# Heisenberg bound for positive-energy Dirac packets

## 1. Premises and conventions

I want the greatest lower bound on $\Delta r\,\Delta p$ for a free Dirac particle of mass $m>0$ whose wave function contains positive energies alone. I set $\hbar=c=1$ until I state the result, and write $p=|\mathbf p|$, $\mathbf n=\mathbf p/p$ and $E=\sqrt{m^2+p^2}$. The Pauli matrices obey

$$(\boldsymbol\sigma\cdot\mathbf u)(\boldsymbol\sigma\cdot\mathbf v)=\mathbf u\cdot\mathbf v+i\,\boldsymbol\sigma\cdot(\mathbf u\times\mathbf v), \tag{1}$$

and in the standard representation the Hamiltonian at momentum $\mathbf p$ is

$$H=\begin{pmatrix} m & \boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p & -m\end{pmatrix}.$$

My premises are the following.

1. At the instant considered, the state is a normalised four-component wave function in three dimensions, $\psi(\mathbf r)=(2\pi)^{-3/2}\int\phi(\mathbf p)\,e^{i\mathbf p\cdot\mathbf r}\,d^3p$.
2. The state has positive energy: $H\phi=E\phi$ at every $\mathbf p$.
3. Position is distributed with the Dirac density $\psi^\dagger\psi$ and momentum with $\phi^\dagger\phi$. The variances $\Delta r^2=\langle|\mathbf r-\langle\mathbf r\rangle|^2\rangle$ and $\Delta p^2=\langle|\mathbf p-\langle\mathbf p\rangle|^2\rangle$, each a sum over three Cartesian components, are finite.
4. The mean momentum vanishes in the frame in which I evaluate the widths, so that $\Delta p^2=\langle p^2\rangle$.

The mass is the single scale in these premises, so the bound is a function of the ratio $s=\Delta p/m$. I define

$$\gamma(s)=\inf\{\Delta r\,\Delta p\;:\;\Delta p=sm\},$$

where the infimum runs over all packets that satisfy the four premises.

A translation by $\mathbf d$ multiplies $\phi$ by $e^{-i\mathbf p\cdot\mathbf d}$, which preserves the premises and both variances. I may therefore put $\langle\mathbf r\rangle=0$. Since $\mathbf r$ acts on $\phi$ as $i\nabla$, with $\nabla$ the gradient in momentum space and $\partial_k=\partial/\partial p_k$, Parseval's theorem gives

$$\Delta r^2=\langle r^2\rangle=\int\sum_k|\partial_k\phi|^2\,d^3p. \tag{2}$$

## 2. The positive-energy spinors

To impose premise 2, I introduce an angle $\theta$ between $0$ and $\pi/2$ and three abbreviations:

$$\tan\theta=\frac pm,\qquad t=\cos\theta=\frac mE,\qquad a=\cos\frac\theta2,\qquad b=\sin\frac\theta2 .$$

With a prime for $d/dp$, these definitions give $\theta'=m/E^2$ and $2b^2=1-t$. I collect two spinors as the columns of the $4\times2$ matrix

$$U(\mathbf p)=\begin{pmatrix} a\,\mathbb 1\\ b\,\boldsymbol\sigma\cdot\mathbf n\end{pmatrix}=\frac1{\sqrt{2E(E+m)}}\begin{pmatrix}(E+m)\,\mathbb 1\\ \boldsymbol\sigma\cdot\mathbf p\end{pmatrix}. \tag{3}$$

The second form shows that $U$ is smooth everywhere, the origin included. By (1), $(\boldsymbol\sigma\cdot\mathbf n)^2=\mathbb 1$, so $U^\dagger U=(a^2+b^2)\mathbb 1=\mathbb 1$. Inserting $m=E\cos\theta$ and $p=E\sin\theta$ in $H$, I find

$$HU=E\begin{pmatrix}(a\cos\theta+b\sin\theta)\,\mathbb 1\\ (a\sin\theta-b\cos\theta)\,\boldsymbol\sigma\cdot\mathbf n\end{pmatrix}=EU,$$

because the two brackets are $\cos(\theta-\theta/2)=a$ and $\sin(\theta-\theta/2)=b$.

The matrix $H$ is traceless and its square is $E^2$, so its eigenvalue $+E$ is twofold. The columns of $U$ thus span the positive-energy space, and premise 2 is equivalent to

$$\phi(\mathbf p)=U(\mathbf p)\,f(\mathbf p)$$

with an unconstrained two-component amplitude $f$. The momentum density is $\phi^\dagger\phi=f^\dagger f$, so $U$ drops out of $\Delta p$. It remains in $\Delta r$, since the derivative in (2) acts on $U$ as well as on $f$.

## 3. The second moment of the Dirac density

The product rule and $U^\dagger U=\mathbb 1$ give

$$\sum_k|\partial_k\phi|^2=\sum_k\Big[\,|\partial_kf|^2+f^\dagger(\partial_kU^\dagger\,\partial_kU)f+2\,\mathrm{Re}\,f^\dagger(\partial_kU^\dagger\,U)\,\partial_kf\,\Big]. \tag{4}$$

I need the two matrices in round brackets. With $\mathbf e_k$ the Cartesian unit vectors, $\partial_k\theta=\theta'n_k$ and $\partial_k\mathbf n=(\mathbf e_k-n_k\mathbf n)/p$. Differentiating (3) then gives

$$\partial_kU=\frac{\theta'n_k}{2}\begin{pmatrix}-b\,\mathbb 1\\ a\,\boldsymbol\sigma\cdot\mathbf n\end{pmatrix}+\begin{pmatrix}0\\ b\,\boldsymbol\sigma\cdot\partial_k\mathbf n\end{pmatrix}. \tag{5}$$

The first part comes from a change in the magnitude of $\mathbf p$, the second from a change in its direction.

In $\sum_k\partial_kU^\dagger\partial_kU$ the products of the first part with the second vanish, because $\sum_kn_k\,\partial_k\mathbf n=0$. The square of the first part contributes $\theta'^2/4$. By (1), the square of the second contributes $b^2\sum_k|\partial_k\mathbf n|^2=2b^2/p^2$. The sum is therefore a multiple of the unit matrix:

$$\sum_k\partial_kU^\dagger\partial_kU=W(p)\,\mathbb 1,\qquad W(p)=\frac1{p^2}\Big(1-\frac mE\Big)+\frac{m^2}{4E^4}. \tag{6}$$

In $U^\dagger\partial_kU$ the first part of (5) contributes a multiple of $-ab+ab=0$. For the second part I use (1) with $\mathbf n\cdot\partial_k\mathbf n=0$:

$$U^\dagger\partial_kU=ib^2\,\boldsymbol\sigma\cdot(\mathbf n\times\partial_k\mathbf n)=\frac{ib^2}{p}\,(\boldsymbol\sigma\times\mathbf n)_k .$$

The matrix $\partial_kU^\dagger\,U$ is the adjoint of this one and has the opposite sign. The orbital angular momentum in momentum space is $\mathbf L=-i\,\mathbf p\times\nabla$, and $(\boldsymbol\sigma\times\mathbf n)\cdot\nabla=\boldsymbol\sigma\cdot(\mathbf n\times\nabla)$. Hence

$$\sum_k(\partial_kU^\dagger\,U)\,\partial_kf=\frac{b^2}{p^2}\,\boldsymbol\sigma\cdot\mathbf L\,f .$$

Putting these pieces into (4) and (2), with $2b^2=1-t$, I obtain

$$\Delta r^2=\int\Big[\,|\nabla f|^2+W\,|f|^2+\frac{1-t}{p^2}\,\mathrm{Re}\,f^\dagger\boldsymbol\sigma\cdot\mathbf L\,f\Big]\,d^3p. \tag{7}$$

The momentum dependence of the spinors has added two terms to the gradient term. The scalar term $W$ is positive. The spin-orbit term can have either sign, so I next combine it with the angular part of the gradient term.

## 4. Reduction to one radial function

I expand the amplitude in the spinor spherical harmonics $\Omega_N(\mathbf n)$. These are the orthonormal joint eigenfunctions of $L^2$, $J^2$ and $J_z$, where $\mathbf J=\mathbf L+\boldsymbol\sigma/2$ and $N$ stands for the labels $(l,j,m_j)$:

$$f(\mathbf p)=\sum_NR_N(p)\,\Omega_N(\mathbf n).$$

From $\boldsymbol\sigma\cdot\mathbf L=J^2-L^2-3/4$, the eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$ is $l$ for $j=l+1/2$ and $-(l+1)$ for $j=l-1/2$; the second case requires $l\ge1$. The angular part of $|\nabla f|^2$ integrates over the sphere to $l(l+1)|R_N|^2/p^2$ in each channel. Thus (7) is diagonal in $N$:

$$\Delta r^2=\sum_N\int_0^\infty\Big[\,|R_N'|^2+\Big(W+\frac{\Lambda_N}{p^2}\Big)|R_N|^2\Big]p^2\,dp .$$

The coefficient $\Lambda_N$ combines the orbital and spin-orbit terms:

$$\Lambda_N=\begin{cases} l(l+1)+(1-t)\,l=l\,(l+2-t), & j=l+1/2,\\ l(l+1)-(1-t)(l+1)=(l+1)(l-1+t), & j=l-1/2.\end{cases}$$

Since $0<t\le1$, I have $\Lambda_N=0$ for $l=0$ and $\Lambda_N>0$ in every other channel. The orbital term therefore outweighs a negative spin-orbit term at every momentum, and dropping all the $\Lambda_N$ cannot increase the right-hand side.

Next I merge the channels into one real function, $R=(\sum_N|R_N|^2)^{1/2}$. It carries the whole distribution of $p$: for any function $X(p)$,

$$\langle X\rangle=\int_0^\infty X R^2p^2\,dp,\qquad \int_0^\infty R^2p^2\,dp=1 .$$

Differentiating $R^2$ gives $RR'=\mathrm{Re}\sum_NR_N^*R_N'$, and the Cauchy–Schwarz inequality turns this into $R'^2\le\sum_N|R_N'|^2$. Every admissible packet thus obeys

$$\Delta r^2\ge Q[R],\qquad Q[R]=\int_0^\infty\big(R'^2+WR^2\big)\,p^2\,dp. \tag{8}$$

To see that (8) loses nothing, I take any normalised real $R$ with finite $Q[R]$ and $\langle p^2\rangle$, and set $f=R(p)\chi/\sqrt{4\pi}$ with a constant unit spinor $\chi$. This amplitude has $l=0$, and its momentum density is isotropic, so premise 4 holds. The upper components of $\phi$, and hence of $\psi$, are even under inversion and the lower ones are odd. The Dirac density is then even and $\langle\mathbf r\rangle=0$. For this packet (8) is an equality, and consequently

$$\gamma(s)^2=\inf\{\Delta p^2\,Q[R]\;:\;\langle p^2\rangle=\Delta p^2=s^2m^2\}. \tag{9}$$

## 5. Properties of the geometric term

I need two ways of writing $W$. For the first, I use $p^2=(E-m)(E+m)$ in (6):

$$W=\frac1{E(E+m)}+\frac{m^2}{4E^4}.$$

Both terms are positive, decreasing and convex as functions of $E$; the first is so because it is a product of two positive, decreasing, convex factors. The energy $E$ is an increasing concave function of $p^2$. It follows that $W$ is a decreasing convex function of $p^2$, which tends to zero at large $p$.

Expanding (6) about the origin gives $W=3/(4m^2)-7p^2/(8m^4)+O(p^4)$. A decreasing function lies below its initial value and a convex function lies above its tangent, so for all $p$

$$\frac3{4m^2}-\frac{7p^2}{8m^4}\le W(p)\le\frac3{4m^2}. \tag{10}$$

For the second way, I write $W$ as a centrifugal term with a strength that depends on $x=p/m$:

$$W(p)=\frac{w(p/m)}{p^2},\qquad w(x)=1-\frac1{\sqrt{1+x^2}}+\frac{x^2}{4(1+x^2)^2}. \tag{11}$$

In terms of $t=(1+x^2)^{-1/2}$ the strength is $w=1-t+t^2(1-t^2)/4$. Its derivative is

$$\frac{dw}{dt}=-1+\frac t2-t^3\le-\frac12 .$$

As $x$ grows from zero to infinity, $t$ falls from one to zero, so $w$ increases strictly from $0$ to $1$. For $0<p<\infty$ I therefore have

$$0<1-t\le w<1. \tag{12}$$

At $p\gg m$ the geometric term approaches $1/p^2$. Its origin is the term $2b^2/p^2$ found in Section 3: for an amplitude with $l=0$, the lower components of $\phi$ carry one unit of orbital angular momentum, with centrifugal coefficient $2$, and their weight $b^2$ tends to $1/2$.

## 6. The bound does not decrease with the momentum width

To compare different values of $s$, I move the width out of the constraint by putting $p=q\,\Delta p$ and $R(p)=\Delta p^{-3/2}g(q)$. With (11), the problem (9) becomes

$$\gamma(s)^2=\inf_g\int_0^\infty\Big[\Big(\frac{dg}{dq}\Big)^2+\frac{w(sq)}{q^2}\,g^2\Big]q^2\,dq,$$

under the conditions

$$\int_0^\infty g^2q^2\,dq=\int_0^\infty g^2q^4\,dq=1 .$$

The set of allowed functions $g$ is now independent of $s$. For each of them the integral increases with $s$, because $w$ is increasing. The infimum $\gamma(s)$ is therefore a non-decreasing function. To find its two limits I will enclose it between upper bounds, from trial functions, and lower bounds, from a completed square.

## 7. A completed square

For a real function $h(p)$, I expand $(R'-hR)^2$ and integrate the cross term $-h\,(R^2)'p^2$ by parts:

$$\int_0^\infty(R'-hR)^2p^2\,dp=\int_0^\infty\Big[R'^2+\Big(h'+\frac{2h}p+h^2\Big)R^2\Big]p^2\,dp. \tag{13}$$

This holds when the boundary term $p^2hR^2$ vanishes at both ends. I choose $h=\eta(p)/p-\lambda p$, with a constant $\lambda>0$ and a bounded smooth function $\eta\ge0$. Then

$$h'+\frac{2h}p+h^2=\frac{p\eta'+\eta+\eta^2}{p^2}-\lambda(3+2\eta)+\lambda^2p^2 .$$

The left-hand side of (13) is non-negative, so

$$\int_0^\infty\Big[R'^2+\frac{p\eta'+\eta+\eta^2}{p^2}R^2\Big]p^2\,dp\ge\lambda\big(3+2\langle\eta\rangle\big)-\lambda^2\Delta p^2 .$$

The right-hand side is largest at $\lambda=(3/2+\langle\eta\rangle)/\Delta p^2$, and this value gives

$$\int_0^\infty\Big[R'^2+\frac{p\eta'+\eta+\eta^2}{p^2}R^2\Big]p^2\,dp\ge\frac{(3/2+\langle\eta\rangle)^2}{\Delta p^2}. \tag{14}$$

The boundary term vanishes for smooth functions $R$ that are zero at large $p$. Such functions are dense among those with finite $Q[R]$ and $\Delta p$. In the lower bounds below, the coefficient of $R^2$ in the bracket is bounded, so (14) extends by continuity to every admissible $R$.

For a constant $\eta=\nu\ge0$ the square vanishes when $R'=(\nu/p-\lambda p)R$. The normalised solution is

$$G_\nu(p)\propto p^\nu e^{-\lambda p^2/2},\qquad\langle p^2\rangle=\frac{\Gamma(\nu+5/2)}{\lambda\,\Gamma(\nu+3/2)}=\frac{\nu+3/2}\lambda .$$

Its boundary term vanishes as $p^{2\nu+1}$ or faster at the origin and with a Gaussian factor at infinity. Its $\lambda$ coincides with the value chosen for (14), so it turns that inequality into an equality:

$$\int_0^\infty\Big[G_\nu'^2+\frac{\nu(\nu+1)}{p^2}G_\nu^2\Big]p^2\,dp=\frac{(\nu+3/2)^2}{\Delta p^2}. \tag{15}$$

By adjusting $\lambda$, I can give $G_\nu$ any momentum width. A centrifugal term of constant strength $\nu(\nu+1)$ thus goes with the product $\nu+3/2$. The two ends of the range of $w$ select my two trial functions: strength $0$ gives $\nu=0$, and strength $1$ gives $\nu=\mu$, where

$$\mu^2+\mu=1,\qquad\mu=\frac{\sqrt5-1}2,\qquad\gamma_\infty\equiv\frac32+\mu=1+\frac{\sqrt5}2 .$$

## 8. Small momentum width

For a lower bound I take $\eta=0$ in (14), which gives $\int R'^2p^2\,dp\ge9/(4\Delta p^2)$. Because $W$ is convex in $p^2$, Jensen's inequality gives $\langle W\rangle\ge W(\Delta p)$. With (8), every admissible packet satisfies

$$\Delta r^2\ge\frac9{4\Delta p^2}+W(\Delta p). \tag{16}$$

For an upper bound I take the packet built on the Gaussian $G_0$. By (15) and (10), its width obeys

$$\Delta r^2=\frac9{4\Delta p^2}+\langle W\rangle\le\frac9{4\Delta p^2}+\frac3{4m^2}. \tag{17}$$

Multiplying both statements by $\Delta p^2=s^2m^2$ encloses the bound:

$$\frac94+w(s)\le\gamma(s)^2\le\frac94+\frac34s^2. \tag{18}$$

Since $w(s)>0$, the bound lies strictly above $3/2$ at every $s>0$. By (10), the two sides of (18) differ by at most $7s^4/8$. Taking the square root for small $s$, I find

$$\gamma(s)=\frac32+\frac{s^2}4+O(s^4). \tag{19}$$

## 9. Large momentum width

For an upper bound I take the packet built on $G_\mu$. By (12), $W<1/p^2$, and (15) with $\mu(\mu+1)=1$ gives $Q[G_\mu]<\gamma_\infty^2/\Delta p^2$. Hence

$$\gamma(s)<\gamma_\infty\quad\text{for all }s>0. \tag{20}$$

For a lower bound I cannot replace $w$ by $1$, because $w$ vanishes at $p=0$ however large $\Delta p$ is. I need a function $\eta$ that rises from $0$ to $\mu$ while keeping $p\eta'+\eta+\eta^2$ below $w$. I take the running average of $\mu(1-t)$:

$$\eta(p)=\frac\mu p\int_0^p\Big(1-\frac m{\sqrt{m^2+k^2}}\Big)dk=\mu\Big[1-F\Big(\frac mp\Big)\Big],\qquad F(y)=y\,\operatorname{arsinh}\frac1y .$$

By construction $p\eta'+\eta=(p\eta)'=\mu(1-t)$. The running average of an increasing function does not exceed its last value, so $0\le\eta\le\mu(1-t)$. With $0\le1-t<1$ and (12), I get

$$p\eta'+\eta+\eta^2\le\mu(1-t)+\mu^2(1-t)^2\le(\mu+\mu^2)(1-t)\le w .$$

The left-hand side of (14) is then at most $Q[R]$, and (8) gives

$$\Delta r\,\Delta p\ge\frac32+\langle\eta\rangle=\gamma_\infty-\mu\,\big\langle F(m/p)\big\rangle. \tag{21}$$

It remains to show that a packet narrow in position has a small value of $\langle F\rangle$. The derivatives of $F$ are

$$\frac{dF}{dy}=\operatorname{arsinh}\frac1y-\frac1{\sqrt{1+y^2}},\qquad\frac{d^2F}{dy^2}=-\frac1{y\,(1+y^2)^{3/2}} .$$

The second derivative is negative and the first tends to zero as $y\to\infty$, so the first is positive throughout. Thus $F$ is concave and increasing, and Jensen's inequality gives $\langle F(m/p)\rangle\le F(m\langle1/p\rangle)$.

To bound $\langle1/p\rangle$, I return to (13) with a constant $h=-\xi$. This yields $\int R'^2p^2\,dp\ge2\xi\langle1/p\rangle-\xi^2$, which passes from smooth to general $R$ by Fatou's lemma. The choice $\xi=\langle1/p\rangle$, together with (8) and $W>0$, gives

$$\langle1/p\rangle^2\le\int_0^\infty R'^2p^2\,dp\le\Delta r^2 .$$

Since $F$ is increasing, (21) becomes a relation between the two widths alone:

$$\Delta r\,\Delta p\ge\gamma_\infty-\mu\,F(m\,\Delta r). \tag{22}$$

By (20), I may restrict the infimum that defines $\gamma(s)$ to packets with $\Delta r\,\Delta p<\gamma_\infty$. These have $m\,\Delta r<\gamma_\infty/s$, so (22) and (20) give

$$\gamma_\infty-\mu\,F\Big(\frac{\gamma_\infty}s\Big)\le\gamma(s)<\gamma_\infty. \tag{23}$$

As $y\to0$, $F(y)$ behaves as $y\ln(2/y)$ and tends to zero. The two sides of (23) therefore meet as $s\to\infty$, and $\gamma(s)\to1+\sqrt5/2$.

## 10. Why the mean momentum has to be fixed

To show that the rise of the bound depends on premise 4, I drop that premise for this section and move the Gaussian to a mean momentum $\mathbf P$:

$$f(\mathbf p)=G_0(|\mathbf p-\mathbf P|)\,\frac{\chi}{\sqrt{4\pi}} .$$

Its variance $\Delta p^2$ is independent of $\mathbf P$, and so is $\int|\nabla f|^2d^3p=9/(4\Delta p^2)$. I apply the triangle inequality to $\nabla\phi=U\nabla f+(\nabla U)f$ and use (6) for the norm of the second term:

$$\Delta r\le\langle r^2\rangle^{1/2}\le\frac3{2\Delta p}+\langle W\rangle^{1/2}.$$

The function $W$ is bounded and vanishes at large $p$, so dominated convergence gives $\langle W\rangle\to0$ as $|\mathbf P|\to\infty$ at fixed $\Delta p$. The ordinary Heisenberg inequality in three dimensions, $\Delta r\,\Delta p\ge3/2$, holds for any normalised wave function with finite variances. Without premise 4 the infimum would therefore be $3/2$ at every $\Delta p$.

## 11. Result

I restore $\hbar$ and $c$. A free positive-energy Dirac packet with zero mean momentum and finite variances, whose position spread is taken from the Dirac density, obeys

$$\Delta r\,\Delta p\ge\hbar\,\gamma(s),\qquad s=\frac{\Delta p}{mc}.$$

The best possible coefficient $\gamma$ is given by the radial problem (9). It is non-decreasing in $s$, is enclosed by (18) and (23) at every $s>0$, and has the limits

$$\boxed{\;\gamma\to\frac32\quad(\Delta p\ll mc),\qquad\gamma\to1+\frac{\sqrt5}2\quad(\Delta p\gg mc).\;}$$

The upper limit is 2.118 in decimals. The Gaussian amplitude $G_0$ approaches the first limit. The amplitude $G_\mu\propto p^\mu e^{-\lambda p^2/2}$, whose exponent $\mu$ = 0.618 is set by the centrifugal term $1/p^2$, approaches the second.

As $s$ runs from small to large momentum widths, the plot follows the products $\Delta r\,\Delta p/\hbar$ of the packets built on $G_0$ and $G_\mu$, evaluated from (8), together with the lower bounds on $\gamma$ from (18) and (23). At each $s$, $\gamma(s)$ lies between the higher of the two bounds and the lower of the two packet curves. This range closes on $3/2$ at small $s$, where the Gaussian meets the bound from (18), and on $1+\sqrt5/2$ at large $s$, where $G_\mu$ meets the bound from (23).

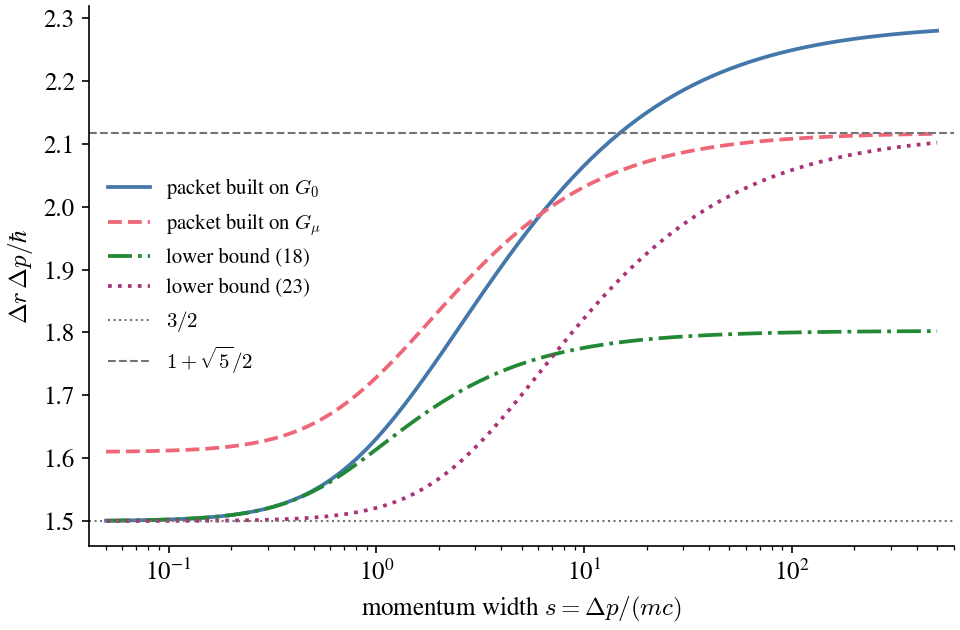

## 12. Illustration: an electron packet of width 1 nm

I take a free electron with zero mean momentum and a given width $\Delta r$ = 1 nm. Its reduced Compton wavelength $\lambda_C=\hbar/(mc)$ is 3.86 × 10⁻⁴ nm, so the ratio $z=\Delta r/\lambda_C$ is 2590.

Here the position width is prescribed, so I solve (16) and (17) for the momentum width. In the variables $z$ and $s$ they read

$$z^2\ge\frac9{4s^2}+\frac{w(s)}{s^2}\quad\text{(every packet)},\qquad z^2\le\frac9{4s^2}+\frac34\quad\text{(Gaussian)}.$$

The width of the Gaussian packet varies continuously from infinity to zero as $s$ runs from zero to infinity, so one such packet has the prescribed $z$. For $z^2>3/4$, the second relation limits its momentum width to

$$s\le s_+=\frac3{2\sqrt{z^2-3/4}} .$$

Any packet with the same $z$ and with $s\le s_+$ has $w(s)/s^2\ge w(s_+)/s_+^2$, because $W$ decreases. The first relation then requires

$$s\ge s_-=\frac3{2\sqrt{z^2-w(s_+)/s_+^2}} .$$

Packets with $s>s_+$ satisfy this as well, since $s_-<s_+$. The infimum of $\Delta r\,\Delta p/\hbar=zs$ at the prescribed width therefore lies between $zs_-$ and $zs_+$. For large $z$ both ends have the expansion

$$zs_\pm=\frac32+\frac9{16z^2}+O(z^{-4}),$$

which agrees with (19) at $s=3/(2z)$.

For the electron packet I find $s_+$ = 5.79 × 10⁻⁴, that is, a momentum width of 296 eV/$c$. The upper end $zs_+$ exceeds $3/2$ by 8.39 × 10⁻⁸, and the lower end $zs_-$ lies 3.3 × 10⁻¹⁴ below the upper one. The least uncertainty product of a positive-energy electron packet of width 1 nm with zero mean momentum is thus $\Delta r\,\Delta p$ = 1.500000084 $\hbar$, above $3\hbar/2$ by a fraction 5.59 × 10⁻⁸ of that value.